## Problem: step energies from islands on Pd(001)

The adsorption sites of Pd(001) form a square lattice of spacing $a$. A close-packed step follows a lattice row on average. Its energy is $E$ per site, where one site is a length $a$ along the mean direction. Between neighbouring sites the edge may shift by $n=0,\pm1,\pm2,\dots$ spacings, at an energy $\kappa|n|$. Shifts are independent, overhangs are excluded, and $E$ and $\kappa$ do not depend on temperature.

The following readings are made up for this exercise and rounded as data are. The quoted errors are standard errors.

| Quantity | Reading |
|---|---|
| Temperature $T$ | 700 ± 7 K |
| Island half-width $H$, in units of $a$, from the centre to the tangent along a close-packed row | 12.0 ± 0.2 |
| Adatom density in equilibrium with the island, divided by that in equilibrium with a straight step, $r$ | 1.172 ± 0.005 |
| Positions examined along long close-packed steps, $N$ | 2000 |
| Positions among them with $n=0$, $m$ | 1590 |

The island has its equilibrium shape, with fourfold symmetry, and the adatoms form an ideal dilute gas. The errors of $T$, $H$, $r$ and the count are independent and are propagated to first order.

(a) Relate the readings to $E$ and $\kappa$.
(b) Infer both energies with their errors.
(c) Test whether the data allow $E=\kappa$.
(d) Taking $E=\kappa=\varepsilon$, infer $\varepsilon$ and the temperature $T_0$ at which the step free energy vanishes.

## Solution

### (a) Relations between readings and energies

Write $K=\kappa/kT$ and $L=E/kT$. The partition function per site is

$$z=e^{-L}\sum_{n=-\infty}^{\infty}e^{-K|n|}=e^{-L}\,\frac{1+e^{-K}}{1-e^{-K}}=e^{-L}\coth\frac K2 .$$

Positive and negative shifts have equal weight, so the mean direction stays along the row. The free energy per site is therefore

$$f=-kT\ln z=E-kT\ln\coth\frac{\kappa}{2kT}.$$

The probability of $n=0$ is the reciprocal of the sum over shifts:

$$p=\tanh\frac K2,\qquad K=\ln\frac{1+p}{1-p},\qquad \frac{f}{kT}=L+\ln p .$$

The island supplies $f$. Let $\beta(\theta)$ be the step free energy per length and $h(\theta)$ the distance from the centre to the tangent with normal direction $\theta$. Wulff's theorem gives $h=\lambda\beta$ for the equilibrium shape. With area $A=\tfrac12\oint h\,ds$, the edge free energy is

$$\mathcal F=\oint\beta\,ds=\frac{2A}{\lambda}.$$

Since $A\propto\lambda^2$, it follows that $d\mathcal F/dA=1/\lambda=\beta/h$. One atom adds the area $a^2$. For the close-packed direction $\beta=f/a$ and $h=Ha$, so the excess chemical potential is $\Delta\mu=f/H$. For the ideal adatom gas $\Delta\mu=kT\ln r$. Hence

$$\phi\equiv\frac{f}{kT}=H\ln r .$$

### (b) The two energies

The count gives $p=m/N=$ 0.795. Independent shifts make $m$ binomial, so

$$\sigma_p=\sqrt{\frac{p(1-p)}{N}},\qquad \sigma_K=\frac{2\sigma_p}{1-p^2}.$$

The result is $K=$ 2.170 ± 0.049.

The island gives $\phi=$ 1.905, with

$$\sigma_\phi^2=(\sigma_H\ln r)^2+\left(\frac{H\sigma_r}{r}\right)^2,$$

that is, $\sigma_\phi=$ 0.060. From $L=\phi-\ln p$,

$$\sigma_L^2=\sigma_\phi^2+\frac{\sigma_p^2}{p^2},$$

so $L=$ 2.134 ± 0.061.

Neither $K$ nor $L$ contains the temperature reading. It enters on conversion to energies:

$$\left(\frac{\sigma_E}{E}\right)^2=\left(\frac{\sigma_L}{L}\right)^2+\left(\frac{\sigma_T}{T}\right)^2,$$

and likewise for $\kappa$ with $K$. The inferred parameters are

- **Energy per site:** $E=$ 128.7 ± 3.9 meV
- **Energy per unit kink:** $\kappa=$ 130.9 ± 3.2 meV

They follow from the made-up readings and are parameters of the model, not measured properties of palladium.

### (c) Are the two energies compatible?

$L$ and $K$ share the error of $p$. A larger $p$ raises $K$ and lowers $L$, so their covariance is negative:

$$\operatorname{cov}(L,K)=-\frac{2\sigma_p^2}{p(1-p^2)}.$$

The difference $D=L-K$ therefore has the variance

$$\sigma_D^2=\sigma_L^2+\sigma_K^2-2\operatorname{cov}(L,K)=\sigma_\phi^2+\sigma_p^2\left(\frac1p+\frac{2}{1-p^2}\right)^2 .$$

The data give $D=$ -0.036 with $\sigma_D=$ 0.085. The difference is smaller than its standard error, so the data are compatible with $E=\kappa$. They do not prove equality.

### (d) One energy and the vanishing temperature

With $E=\kappa=\varepsilon$, and now $K=\varepsilon/kT$, the free energy becomes

$$f=\varepsilon-kT\ln\coth\frac{\varepsilon}{2kT},\qquad \phi=K+\ln\tanh\frac K2 .$$

Put $x=e^K$ and $y=e^\phi=r^H$. Then $y=x(x-1)/(x+1)$, or

$$x^2-(1+y)x-y=0,\qquad x=\frac{1+y+\sqrt{(1+y)^2+4y}}{2}.$$

The other root is negative, since the product of the roots is $-y$, and is excluded by $x=e^K>0$.

**Estimate from the island.** The root gives $K_A=\ln x=$ 2.141. Because $d\phi/dK=1+1/\sinh K$, its error is

$$\sigma_A=\frac{\sigma_\phi}{1+1/\sinh K_A},$$

which equals 0.049.

**Estimate from the kinks.** This is the value in (b), $K_B=$ 2.170 with $\sigma_B=$ 0.049.

**Combination.** The two estimates are independent. Minimising $(K-K_A)^2/\sigma_A^2+(K-K_B)^2/\sigma_B^2$ gives

$$\bar K=\frac{K_A/\sigma_A^2+K_B/\sigma_B^2}{1/\sigma_A^2+1/\sigma_B^2},\qquad \frac1{\sigma_{\bar K}^2}=\frac1{\sigma_A^2}+\frac1{\sigma_B^2}.$$

Thus $\bar K=$ 2.155 ± 0.035. The temperature error is common to both estimates and enters after averaging:

$$\varepsilon=kT\bar K,\qquad \left(\frac{\sigma_\varepsilon}{\varepsilon}\right)^2=\left(\frac{\sigma_{\bar K}}{\bar K}\right)^2+\left(\frac{\sigma_T}{T}\right)^2 .$$

Numerically, $\varepsilon=$ **130.0 ± 2.5 meV**.

**Vanishing temperature.** At $f=0$, $y=1$ and the quadratic becomes $x^2-2x-1=0$. Its positive root is $x=1+\sqrt2$, so

$$kT_0=\frac{\varepsilon}{\ln(1+\sqrt2)},\qquad T_0=\frac{T\bar K}{\ln(1+\sqrt2)} .$$

Since $d\phi/dK>0$ and $K$ falls with temperature, this zero is unique, and $f$ is positive below $T_0$. The relative error of $T_0$ equals that of $\varepsilon$. Hence $T_0=$ **1712 ± 32 K**.

Temperature runs along the horizontal axis, and the curve shows the step free energy $f$ per site with $\varepsilon$ held at 130.0 meV. It falls slowly at first, then more steeply, and crosses zero at $T_0$. The point is the island value $\phi kT$ at 700 K, far below the crossing, so $T_0$ rests on extrapolating the model.

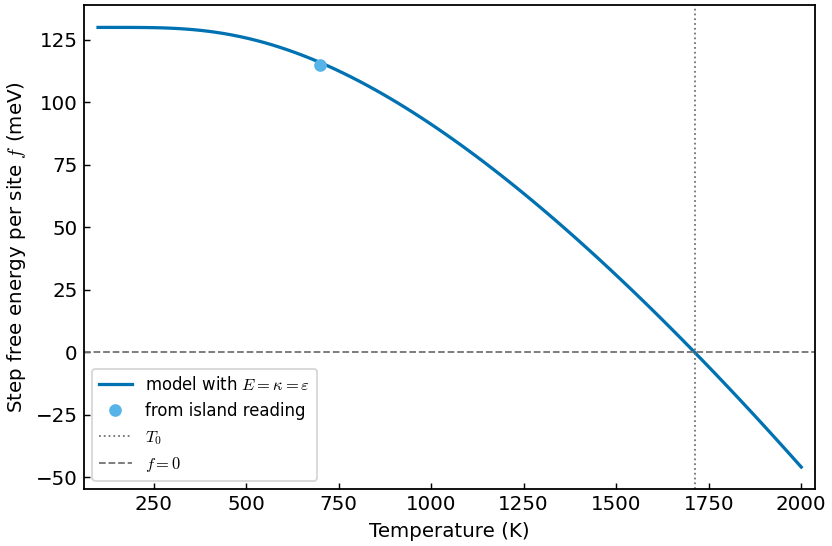

**Link to the Ising model.** Represent occupied and empty sites by spins $\pm1$ with nearest-neighbour energy $-Jss'$. An unlike pair costs $2J$ more than a like pair. Each step site and each unit of kink height contributes one unlike pair, so $\varepsilon=2J$. Onsager's critical condition for the isotropic square lattice in zero field, $\sinh(2J/kT_c)=1$, becomes $\varepsilon/kT_c=\ln(1+\sqrt2)$. Therefore $T_0=T_c$.

**Check against the readings.** Inserting $\bar K$ into the model returns $p=$ 0.792 and $r=$ 1.174. Both lie within one standard error of the corresponding readings.